# Atom displacements and bond crossings

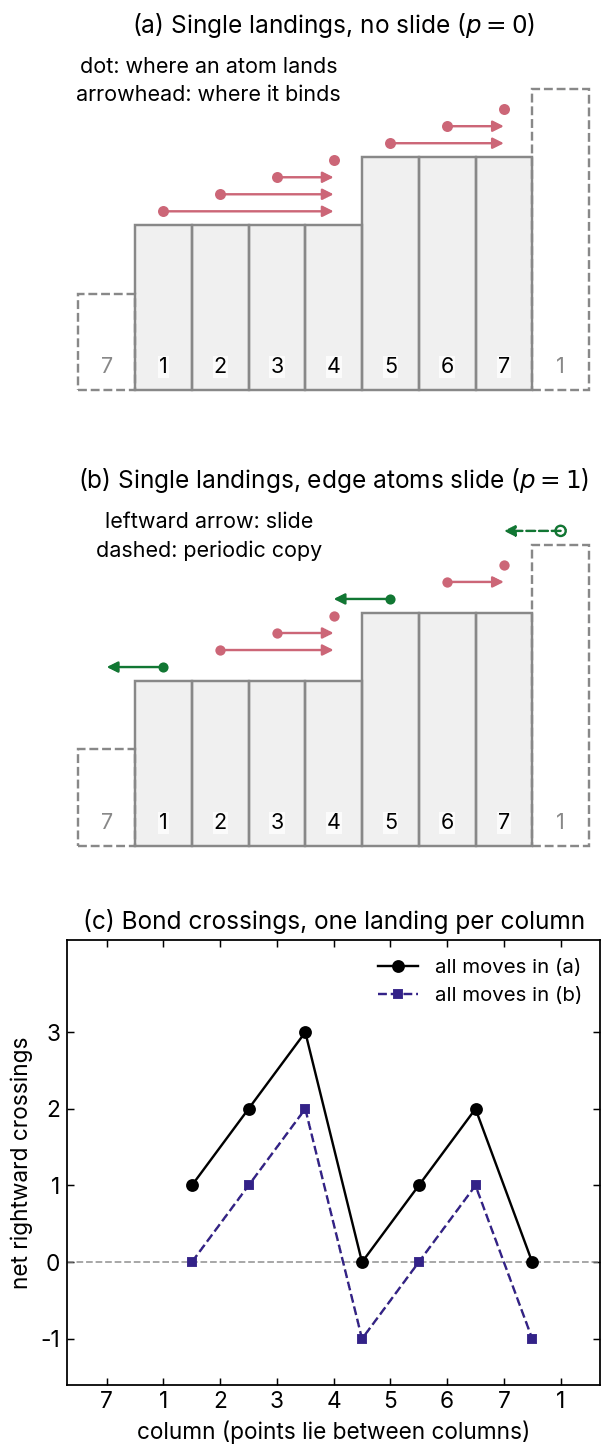

This model surface is a staircase of seven columns, repeated periodically. Each dot is a separate trial: one atom lands on the same staircase and binds before another arrives. In (a) it wanders along its terrace, cannot hop down, and binds at the foot of the next step up. The arrows show net displacement, not the path.

**Follow the atoms.** Add the arrow lengths in (a), measured in columns:

$$(3+2+1+0)+(2+1+0)=9.$$

**Watch the bonds.** Now stand at the boundaries between columns instead. An arrow three columns long crosses three boundaries and adds one to each count. Along a terrace, every column passed adds its own atom to the stream, so the black curve in (c) climbs. At the terrace's end all these atoms bind, and the count drops to zero. The black points must also sum to 9. With seven atoms and seven boundaries, the mean displacement per atom equals the mean net crossings per boundary.

**Let the edge atoms slide.** In (b), the atom landing on column 1 moves one column left instead of three right, a change of $-4$. For column 5 the change is $-3$. The total falls to $9-7=2$.

The first atom's change is spread over four boundaries: three it no longer crosses rightward, and one it now crosses leftward. The second atom's change covers the other three. No boundary is hit twice and none is missed, which is why the blue curve has the black curve's shape. Read off the vertical distance between them at any boundary.

**Compare the growth.** Count the atoms that bind on column 4 in (a), then in (b). Do the same for column 7, where the dashed arrow brings in the atom that slid out on the left. The counts agree, so column heights grow alike in both cases. Heights record how crossings differ from one boundary to the next; a shift shared by all boundaries carries as many extra atoms into each column as out of it.